Rolling before sliding: an adhered sphere in wall shear

RESULT

A sphere of radius R adheres to a plane wall through a small flat of radius a. The liquid above the wall flows in linear shear. As the shear rate rises, rolling begins before sliding when

a/R < λ μₛ, with λ = 1.37.

Here μₛ is the static friction coefficient and λ is a pure number set by the flow around the sphere. If a/R > λ μₛ, sliding begins first. At equality both thresholds are reached together.

Rolling begins when the particle starts to tip over the downstream edge of its flat. Sliding begins when the flat starts to move along the wall without turning.

CONVENTIONS AND COMMON PREMISES

The wall is the plane z = 0 and the liquid fills z > 0. The origin is the centre of the contact. Far from the particle the velocity is G z along x, with shear rate G > 0. The viscosity is η.

A moment is positive when it turns the top of the particle downstream, which is a rotation about +y. A force (f_x, f_z) acting at (x, z) then has the moment z f_x − x f_z about the origin.

Symbols:

F: drag of the liquid on the particle, along x
T: moment of the liquid about the sphere's centre
M: moment of the liquid about the contact centre, M = FR + T
F_A: adhesion force, pulling the particle towards the wall

Both routes use these premises:

1. The liquid obeys the steady Stokes equations and does not slip on the wall or on the particle.
2. The load from the liquid is that of a full sphere touching the wall at a point. The flat enters through the contact mechanics alone, so a is small compared with R.
3. F_A acts through the contact centre and keeps its value until motion starts.
4. The largest friction force is μₛ times the compressive normal reaction.
5. Weight is left out.

The Stokes equations give no lift here. Reversing the shear reverses every force from the liquid, because the equations are linear. Mirroring the system in the plane x = 0 also reverses the shear, but leaves a vertical force unchanged. A vertical force must therefore equal its own negative, and it is zero.

ROUTE 1: BALANCE OF FORCES AND MOMENTS

This route takes the load on the sphere from a named solution and follows the reaction of the wall.

Step 1. The load. O'Neill's 1968 solution of the Stokes equations, for a fixed sphere touching a plane in linear shear, gives

F = 6π f η G R²
T = 4π t η G R³

with the given coefficients f = 1.7009 and t = 0.944. Both F and T are positive. The drag and the moment about the centre therefore turn the particle in the same sense.

Step 2. The moment about the contact. The drag has the lever arm R, so

M = FR + T = λ F R, with λ = 1 + 2t/(3f) = 1.370.

The factor 2/3 is the ratio 4π/(6π) of the prefactors. Leaving out T would replace λ by 1.

Step 3. The reaction. Let the wall push up with a compressive force N whose resultant acts at x = b. Let friction on the particle be −H along x. At rest,

N = F_A
H = F
M − bN = 0.

The adhesion force passes through the contact centre and has no moment about it. Friction lies in the plane of the wall and has none either. The third equation therefore gives b = M/F_A.

Step 4. The two limits. A compressive reaction acts inside the flat, so b ≤ a. As G rises, b moves downstream. When it reaches the edge, the wall can supply no larger opposing moment, and tipping begins at M = F_A a. With M = λFR, the drag at the start of rolling is

F_roll = F_A a/(λR).

Friction reaches its limit at

F_slide = μₛ F_A.

Step 5. The comparison. F is proportional to G and starts from zero, so the smaller threshold is met first. Rolling comes first when

F_A a/(λR) < μₛ F_A.

Since F_A > 0, it cancels, and a/R < λμₛ remains. This completes the first derivation.

ROUTE 2: VIRTUAL POWER AND A SOLUTION OF THE FLOW

This route compares the power supplied and the power resisted in small trial motions. It finds F and M from the stresses on the wall, without the coefficients of Route 1.

Step 1. Trial motions. Let the flat slide downstream at speed w ≥ 0 while the particle tips about the downstream edge at angular speed ω ≥ 0. The liquid supplies the power Fw + Mω. There is no lift, so moving the reference point from the contact centre to the edge leaves M unchanged.

The normal reaction at the edge does no work. Friction takes the power μₛF_A w. Tipping lifts the contact centre at speed aω, so adhesion takes F_A aω. Motion can start when

Fw + Mω = μₛF_A w + F_A aω.

Write M = λFR, where λ is still to be found. Then the drag required is

F = [w(μₛF_A) + λRω(F_A a/(λR))]/(w + λRω).

This is a weighted mean of the sliding threshold μₛF_A and the rolling threshold F_A a/(λR), with weights w and λRω. A mixed motion cannot start below the smaller of the two. Comparing the pure motions gives a/R < λμₛ. What remains is λ.

Step 2. Loads from the wall. For the rest of the flow calculation, set R = η = G = 1. Let u be the disturbance velocity, the total velocity minus z along x, and let p be the pressure. Then u = 0 on the wall and u = −z e_x on the sphere, where e_x is the unit vector along x.

The disturbance stress has zero divergence. Its forces and moments on the sphere, on the wall and through a large hemisphere must balance. Near a no-slip wall the leading far field is u = c x z r/|r|⁵, with r the position vector and c a constant. Its stress falls as |r|⁻³, so the force through the hemisphere tends to zero. The moment through it is proportional to

∫ (cos 2θ + cos² θ) sin θ dθ, from θ = 0 to π/2,

which is zero. The undisturbed shear has a constant symmetric stress and puts no force or moment on a closed surface. Hence, with integrals over the wall,

F = −∫ (∂u_x/∂z) dA
M = −∫ x p dA.

Step 3. Turn the gap into a slab. Introduce Q = (X, Y, Z) by

r = 2Q/Λ², with Λ = |Q|.

The wall becomes Z = 0 and the sphere becomes Z = 1. Write u = r p/2 + v. The Stokes equations hold when p and every component of v are harmonic and div u = 0. By Kelvin's theorem on inversion, p = ΛP and v = ΛW, where P and the Cartesian components of W are harmonic in Q. Thus

u = QP/Λ + ΛW.

On the two faces define H₀ and H₁ as the values of −P/Λ². No slip then gives

W = QH₀ on Z = 0
W = QH₁ − 2e_x/Λ³ on Z = 1.

Step 4. Make the flow divergence-free. Taking the divergence of the Stokes equation shows that div u is harmonic. It therefore vanishes throughout if it vanishes on both faces, with the decay required far away and regular behaviour at the contact.

On the wall, div u = ∂u_z/∂z. This gives H₀ = ∂W_Z/∂Z.

On the sphere, the total velocity vanishes, so its tangential derivatives vanish too. Let q = (X, Y), and let a prime on P or W denote ∂/∂Z. Setting the divergence to zero gives

(Λ² − 2)W_Z′ − P′ − Λ²H₁ − 2q·W_q′ + X(12/Λ⁵ − 4/Λ³) = 0.

Step 5. Transform along the slab. Let s be the length of the wave vector conjugate to q. Multiplication by q becomes i∇ in wave-vector space. Define

S = s/sinh s
K = s coth s.

A harmonic function with transformed face values f₀ and f₁ has the derivatives

f′(0) = S f₁ − K f₀
f′(1) = K f₁ − S f₀.

W_Z is zero on the wall and H₁ on the sphere. The wall condition therefore becomes H₀ = S H₁.

Write φ for the angle of q and ϱ for its length. A function with angular factor cos φ is represented by

cos φ ∫₀^∞ f(s) J₁(sϱ) s ds,

and one without angular dependence has J₀ in place of J₁. Let H(s) be the amplitude of H₁. From here on, a prime on a function of s is d/ds. Define

Δf = f″ + f′/s
Δ₁f = Δf − f/s².

In the sphere condition, the products containing K and S reduce by

q²K + Kq² − 2q·Kq = −ΔK
2q·SqS − Sq²S = q²S² + SΔS.

The source terms follow from the amplitudes e⁻ˢ for X/Λ³ and s e⁻ˢ/3 for X/Λ⁵, both at Z = 1. The amplitude of X K(1/Λ³) is −(K e⁻ˢ)′. With g = (1 − S²)H, the whole flow problem becomes one equation:

Δ₁g − V g + σ = 0
V = (1 + ΔK − SΔS)/(1 − S²)
σ = 4e⁻ˢ(K − K′ + s − 1).

For small s, s²V tends to 9. The homogeneous solutions then behave as s^(±√10). The regular solution has the positive exponent, and g tends to zero at both ends.

Step 6. Write the loads as integrals. On the wall, x = 2X/Λ², dA = 4 dX dY/Λ⁴ and p = −Λ³H₀. The moment is therefore

M = 8∫ (X H₀/Λ³) dX dY = 8π ∫₀^∞ s S H ds.

The last step uses ∫₀^∞ J₁(τ) dτ/τ = 1.

For the drag, the wall derivative of u_x gives

F = −2∫ (X P′/Λ³ + W_X′/Λ) dX dY,

where the primes again denote ∂/∂Z. The amplitude of P′ on the wall is

−S(H − Δ₁H) − KΔ₁(SH).

The angular mean of W_X′ has the amplitude

S[(H′ + H/s)/2 − 2e⁻ˢ] − K[(SH)′ + SH/s]/2.

The drag is −2π times the sum of two integrals over s: s times the first amplitude, and twice the second. Integration by parts removes the derivatives of H:

F = 2π[π²/3 + ∫₀^∞ s(S + SK″ − S″)H ds].

The term π²/3 is 4∫₀^∞ S e⁻ˢ ds.

Step 7. Solve for the number. Set y = √s g. The equation without a first derivative is

y″ = Uy − √s σ, with U = V + 3/(4s²).

Numerov's three-point rule turns it into a linear system. Its points have the given spacing 0.3 in s, and y is set to zero at s = 0 and s = 12.3. For neighbouring points n − 1, n and n + 1, with spacing d and k = Uy − √s σ, the rule reads

(yₙ₊₁ − 2yₙ + yₙ₋₁)/d² = (kₙ₊₁ + 10kₙ + kₙ₋₁)/12.

The trapezoidal rule on the same points evaluates the two load integrals. After restoring the units,

F = 1.700 × 6π η G R²
M = 2.329 × 6π η G R³.

Their ratio is λ = M/(FR) = 1.370. It agrees with the value from Route 1 to within one part in a thousand. Inserting it in the power comparison of Step 1 gives a/R < λμₛ, with λ = 1.37. This completes the second derivation.

A MODEL PARTICLE

Take a model of a flattened gold particle on silicon in water, with diameter 200 nm and hence R = 100 nm. The following parameters are assumed:

contact radius a = 10 nm
static friction coefficient μₛ = 0.3
adhesion force F_A = 1 × 10⁻⁹ N
viscosity η = 0.001 Pa s
liquid density = 1000 kg/m³

The results below belong to this model.

The particle has a/R = 0.10. The criterion puts the boundary at a/R = 0.411, so rolling begins first. In terms of contact radius, the boundary is 41.1 nm.

The shear rates at the two thresholds follow from the loads of Route 2:

rolling: G = F_A a/(λ · 6π f η R³) = 2.28 × 10⁵ 1/s
sliding: G = μₛF_A/(6π f η R²) = 9.36 × 10⁵ 1/s

Here f is the drag coefficient found in Route 2. The Reynolds number, density × GR²/η, is 0.0023 at the rolling threshold.

The ratio of the two shear rates is a/(λμₛR). Adhesion and viscosity cancel from this ratio. Doubling F_A doubles both thresholds and leaves their order unchanged.

Now keep the same flat but assume a friction coefficient of 0.05. The boundary falls to a/R = 0.0685, below the particle's value, and sliding begins first. For this flat the order changes at μₛ = a/(λR) = 0.0730.

The shear rates at which rolling and sliding begin are compared here as μₛ varies, with a = 10 nm, R = 100 nm, F_A = 1 × 10⁻⁹ N and η = 0.001 Pa s held fixed. The rolling threshold stays constant, while the sliding threshold rises in proportion to μₛ. Sliding therefore begins first to the left of the crossing, where μₛ = 0.05 lies, and rolling begins first to the right, where μₛ = 0.3 lies.

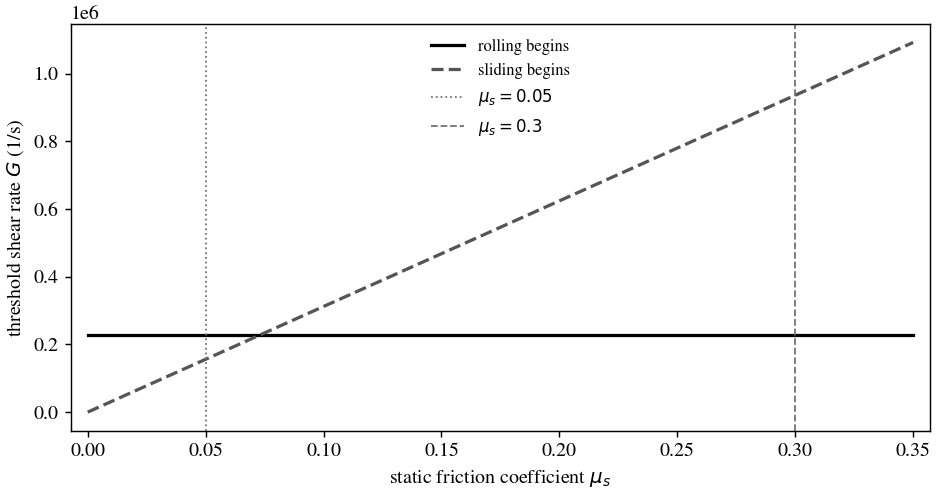

WHAT EACH ROUTE ASSUMES

Both routes use the five common premises. Two of them can be traced through the algebra.

The contact law matters. The moment F_A a belongs to a contact that tips about its edge while adhesion pulls through its centre. If a different contact law gives the largest resisting moment κF_A a, with κ a positive number, the same comparison yields κa/R < λμₛ.

The absence of weight is less restrictive. Suppose a constant vertical force acts through the sphere's centre and leaves a compressive reaction N > 0. Then N replaces F_A in both thresholds and cancels from the comparison. The shear rates change, but the criterion does not.

Route 1 further assumes:

1. O'Neill's coefficients for the drag and for the moment about the sphere's centre.
2. Static equilibrium up to the first threshold.
3. A compressive reaction whose resultant stays inside the flat.

It does not use a trial motion or the stresses on the wall.

Route 2 further assumes:

1. Sliding and tipping about the downstream edge, alone or together, are the possible first motions.
2. The normal reaction stays equal to F_A during the trial motion, so friction takes the power μₛF_A w.
3. The disturbance has the stated far field, and the flow stays regular at the contact.
4. The difference equation and the trapezoidal sums represent the flow equation and its integrals.

It does not use O'Neill's coefficients or follow the position of the reaction. The routes share the Stokes equations and the contact premises, but obtain λ from separate inputs.